# Stationary roughness of a line edge under smoothing and cycle noise

## Statement

**Conventions.** The edge of a metal line is described by its position $h_n(x)$ after cycle $n$, counted positive away from the metal. It is periodic in $x$ with period $L$, and

$$h_n(x)=\sum_m a_{m,n}\,e^{ik_mx},\qquad k_m=\frac{2\pi m}{L},\qquad P_n(k_m)=L\,\langle|a_{m,n}|^2\rangle .$$

The spectrum $P$ is two-sided and has the unit of a length cubed. Roughness is measured from the mean position of the edge, so the mode $m=0$ is left out and the variance is $\sigma_n^2=\frac1L\sum_{m\ne0}P_n(k_m)$.

**Premises.** Each cycle first smooths the edge and then adds noise:

$$a_{m,n+1}=G(k_m)\,a_{m,n}+\eta_{m,n},\qquad G(k)=e^{-bk^2},\quad b>0 .$$

The noise $\eta_n(x)$ has zero mean, is independent of the edge it is added to and of the noise of other cycles, and is white: $\langle\eta_n(x)\eta_n(x')\rangle=S\,\delta(x-x')$ within one period. The spectrum is recorded after the noise has been added.

**Results.**

1. For every $k_m\neq0$ the stationary spectrum is
$$P(k)=\frac{S}{1-G(k)^2}.$$
2. Its long-wave part is $S/(2bk^2)$. Summed over all $m\ne0$, this part gives the long-wave variance
$$\sigma_{\rm lw}^2=\frac{SL}{24\,b}.$$
3. The variance of the slowest modes, $m=\pm1$, approaches its stationary value as $e^{-n/N_1}$ with
$$N_1=\frac{L^2}{8\pi^2b}.$$
Starting from a straight edge, the long-wave variance has reached the fraction 0.774 of its final value after $N_1$ cycles.

## The setting

The system is a model of a tungsten line edge. In each cycle, oxidation limited by diffusion through the growing oxide consumes metal to a mean depth $\delta$, and the oxide is then removed completely without attack on the metal. The parameters below marked as assumed belong to the model, and so do the results.

- Period of the edge: $L=$ 100 nm. Initial width of the line: 2000 nm.
- Depth consumed per cycle, assumed: $\delta=$ 4 nm.
- Noise strength, assumed: $S=$ 0.1 nm³.
- The oxide is assumed to fill the volume of the metal it replaces. Then $b=\delta^2/6$, as proved below, which is 2.67 nm².

The recorded band is $1\le|m|\le5$, that is, wavelengths from $L$ down to $L/5$.

## An attempt that is wrong

**The following derivation is wrong, and so is its result.**

> Smoothing multiplies a mode by $G$, and the noise adds the variance $S/L$ to it. The variance of the mode therefore obeys
> $$\langle|a_{m,n+1}|^2\rangle=G\,\langle|a_{m,n}|^2\rangle+\frac SL .\qquad(\text{W})$$
> In the stationary state both variances are equal, so
> $$P_{\rm w}(k)=\frac{S}{1-G(k)} .$$
> For long waves $1-G\simeq bk^2$, hence $P_{\rm w}\simeq S/(bk^2)$. The sum over the modes is
> $$\sigma_{\rm w}^2=\frac2L\sum_{m=1}^\infty\frac{SL^2}{4\pi^2b\,m^2}=\frac{SL}{12\,b}.$$
> For the model edge this is 0.312 nm², or a root-mean-square roughness of 0.559 nm. The slowest variance settles as $G(k_1)^n$, with the constant $L^2/(4\pi^2b)$, which is 95.0 cycles.

## The symptom

Switch the noise off and follow an edge $h=A\cos kx$. Its mean square over a period is $A^2/2$. One cycle turns the amplitude into $GA$, so the mean square becomes $G^2A^2/2$. Line (W) with $S=0$ gives $GA^2/2$ instead.

In the setting, the mode $m=5$ has $G=$ 0.769. One noiseless cycle leaves the fraction 0.591 of its mean square, while line (W) leaves 0.769. The rule for the variance thus contradicts the rule for the amplitude from which it was meant to follow.

The same fault shows with the noise on. Put $P_{\rm w}$ into the cycle with the factor $G^2$ that the cosine demands. The change in one cycle is

$$G^2P_{\rm w}+S-P_{\rm w}=S-(1-G^2)\frac{S}{1-G}=S-S(1+G)=-SG .$$

This is not zero for $G>0$. The spectrum claimed to be stationary falls in the very next cycle.

## The faulty line

The fault is in line (W). Its second term is right, because the variances of independent contributions add. Its first term is wrong: it applies the amplitude factor $G$ to a variance. A variance is quadratic in the amplitude, so

$$\langle|G\,a|^2\rangle=G^2\langle|a|^2\rangle .$$

The steps after line (W) follow from it correctly and carry the fault into the final result.

## Mended derivation

**Noise per mode.** With $\eta_m=\frac1L\int_0^L\eta(x)e^{-ik_mx}dx$,

$$\langle|\eta_m|^2\rangle=\frac1{L^2}\int_0^L\!\!\int_0^L S\,\delta(x-x')\,e^{-ik_m(x-x')}\,dx\,dx'=\frac SL .$$

**One cycle.** Since $G$ is real,

$$|a_{m,n+1}|^2=G^2|a_{m,n}|^2+2G\,\mathrm{Re}(a_{m,n}\eta_{m,n}^*)+|\eta_{m,n}|^2 .$$

The mean of the middle term vanishes, because the noise is independent of the edge and has zero mean. Multiplication by $L$ gives

$$P_{n+1}=G^2P_n+S .$$

**Many cycles.** Repeated use of this line yields a geometric series,

$$P_n=G^{2n}P_0+S\sum_{j=0}^{n-1}G^{2j}=G^{2n}P_0+S\,\frac{1-G^{2n}}{1-G^2}.$$

For $k\ne0$ one has $0<G<1$, so $G^{2n}\to0$ and $P_n\to S/(1-G^2)$ from any finite start. This proves result 1. For $k=0$ one has $G=1$, and $P_n=P_0+nS$ grows without bound: the mean position of the edge performs a random walk.

**Long-wave variance.** Let $u=2bk^2$, so that $P=S/(1-e^{-u})$. For $u\to0$ the denominator tends to $u$, which gives the long-wave part $S/u=S/(2bk^2)$. Its sum is

$$\sigma_{\rm lw}^2=\frac2L\sum_{m=1}^{\infty}\frac{S\,L^2}{8\pi^2b\,m^2}=\frac{SL}{4\pi^2b}\cdot\frac{\pi^2}{6}=\frac{SL}{24\,b}.$$

This is result 2.

**Relation to the variance of a band.** The sum of the complete spectrum over all modes diverges, since $P>S$ for each mode. A finite variance needs a band $1\le|m|\le M$ with upper wavenumber $k_c=2\pi M/L$. From $1-e^{-u}<u$ and $e^u-1>u$ for $u>0$ follow

$$\frac1u<\frac1{1-e^{-u}}=1+\frac1{e^u-1}<1+\frac1u .$$

The band leaves out the long-wave tail $m>M$, for which $\sum_{m>M}m^{-2}<1/M$. Together these bounds give

$$-\frac{S}{2\pi b\,k_c}<\sigma_{\rm band}^2-\frac{SL}{24\,b}<\frac{S\,k_c}{\pi}.$$

At fixed $k_c$ both bounds are independent of $L$, while $SL/(24b)$ grows in proportion to $L$. The ratio of the band variance to $SL/(24b)$ therefore tends to 1 for a long edge.

**Approach to the stationary state.** For mode $m$,

$$G(k_m)^{2n}=e^{-2bk_m^2n}=e^{-m^2n/N_1},\qquad N_1=\frac{1}{2bk_1^2}=\frac{L^2}{8\pi^2b}.$$

For a straight starting edge, $P_0=0$, each long-wave term is multiplied by $1-e^{-m^2n/N_1}$, and the fraction of the long-wave variance reached is

$$F_n=1-\frac{6}{\pi^2}\sum_{m=1}^\infty\frac{e^{-m^2n/N_1}}{m^2}.$$

This proves result 3. Since $e^{-m^2n/N_1}\le e^{-n/N_1}$, the missing fraction $1-F_n$ is at most $e^{-n/N_1}$.

## Proof of the smoothing factor for diffusion-limited oxidation

Let $y$ point out of the metal, and let the edge before oxidation be $y=\varepsilon\cos kx$. The oxide fills the volume of the consumed metal, so its outer surface stays there. The metal surface moves to $y=-d+A\cos kx$, where $d$ grows from 0 to $\delta$.

The further premises are these: the edge does not vary along the height of the line; the oxidant concentration $c$ obeys Laplace's equation in the oxide; it equals a constant $C$ at the outer surface and zero at the metal; the metal recedes at a speed proportional to the oxidant flux that arrives; terms beyond first order in $\varepsilon$ are dropped.

Write $c=C(y+d)/d+c_1(y)\cos kx$. The boundary conditions give $c_1(0)=-C\varepsilon/d$ and $c_1(-d)=-CA/d$. The solution of $c_1''=k^2c_1$ with these values is

$$c_1(y)=\frac{c_1(0)\sinh k(y+d)-c_1(-d)\sinh ky}{\sinh kd},$$

and its slope at the metal is

$$c_1'(-d)=\frac{Ck}{d}\,\frac{A\cosh kd-\varepsilon}{\sinh kd}.$$

The mean slope is $C/d$. With a common factor $\kappa$ between slope and speed, $\dot d=\kappa C/d$ and $\dot A=-\kappa c_1'(-d)$. Their quotient is

$$\frac{dA}{dd}=-k\,\frac{A\cosh kd-\varepsilon}{\sinh kd}\quad\Longrightarrow\quad\frac{d}{dd}\bigl(A\sinh kd\bigr)=k\varepsilon .$$

At $d=0$ the product $A\sinh kd$ vanishes, so $A\sinh kd=\varepsilon kd$. Removal of the oxide exposes the metal surface at $d=\delta$, and the factor for the cycle is

$$\frac A\varepsilon=\frac{k\delta}{\sinh k\delta}=1-\frac{(k\delta)^2}{6}+O\bigl((k\delta)^4\bigr).$$

To order $k^2$ this agrees with $e^{-bk^2}$ for $b=\delta^2/6$. The model uses the exponential throughout its band. At $m=5$, the short-wave end of the band, $k\delta/\sinh k\delta$ is 0.778 and the exponential is 0.769.

## Size of the error in the setting

The two spectra are related by

$$\frac{P_{\rm w}}{P}=\frac{1-G^2}{1-G}=1+G,\qquad P_{\rm w}-P=\frac{SG}{1-G^2}.$$

The error factor depends on wavelength: it tends to 2 for long waves, where $G\to1$, and to 1 for short waves, where $G\to0$. For the model edge:

| $m$ | Wavelength (nm) | $G$ | $P$ (nm³) | $P_{\rm w}$ (nm³), wrong | $P_{\rm w}/P$ |
|---|---|---|---|---|---|
| 1 | 100 | 0.990 | 4.80 | 9.55 | 1.99 |
| 2 | 50 | 0.959 | 1.24 | 2.43 | 1.96 |
| 5 | 20 | 0.769 | 0.244 | 0.432 | 1.77 |

The integrated quantities are:

| Quantity | Mended | Wrong attempt |
|---|---|---|
| Long-wave variance (nm²) | 0.156 | 0.312 |
| Long-wave rms roughness (nm) | 0.395 | 0.559 |
| Variance of the band $1\le\lvert m\rvert\le5$ (nm²) | 0.144 | 0.283 |
| Settling constant of the slowest variance (cycles) | 47.5 | 95.0 |

The attempt doubles the long-wave variance and the settling constant, and it raises the long-wave rms roughness by the factor $\sqrt2$. In the band, where the complete spectra are summed, its variance is too large by the factor 1.96.

The wavenumber $k$ is varied in the plot of the mended spectrum, its long-wave part and the wrong spectrum, with $S=$ 0.1 nm³ and $b=$ 2.67 nm² held fixed. Towards long waves the mended spectrum joins its long-wave part, and the wrong one runs above it by a factor close to 2. Towards short waves, where the formulas are continued beyond the recorded band, the mended and wrong spectra both level off at $S$, while the long-wave part keeps falling.

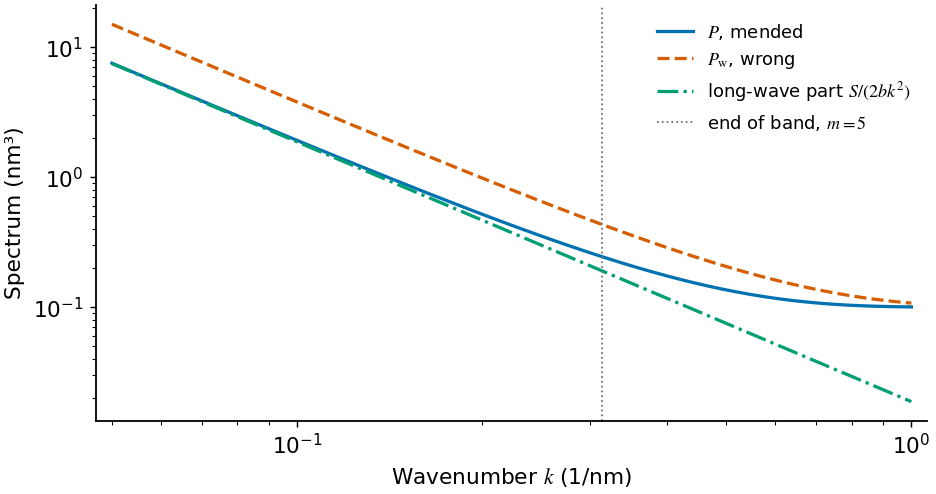

The error also passes into a noise strength deduced from roughness. A stationary long-wave variance $\sigma_{\rm lw}^2$ implies $S=24\,b\,\sigma_{\rm lw}^2/L$. The attempt would give $12\,b\,\sigma_{\rm lw}^2/L$, half the noise that the cycle adds.

The line is wide enough for the stationary state to be approached. In 200 cycles each edge recedes by 800 nm on average, and the two edges together consume less than the initial width. Starting from a straight edge, the long-wave variance then lies 0.902 % below its stationary value.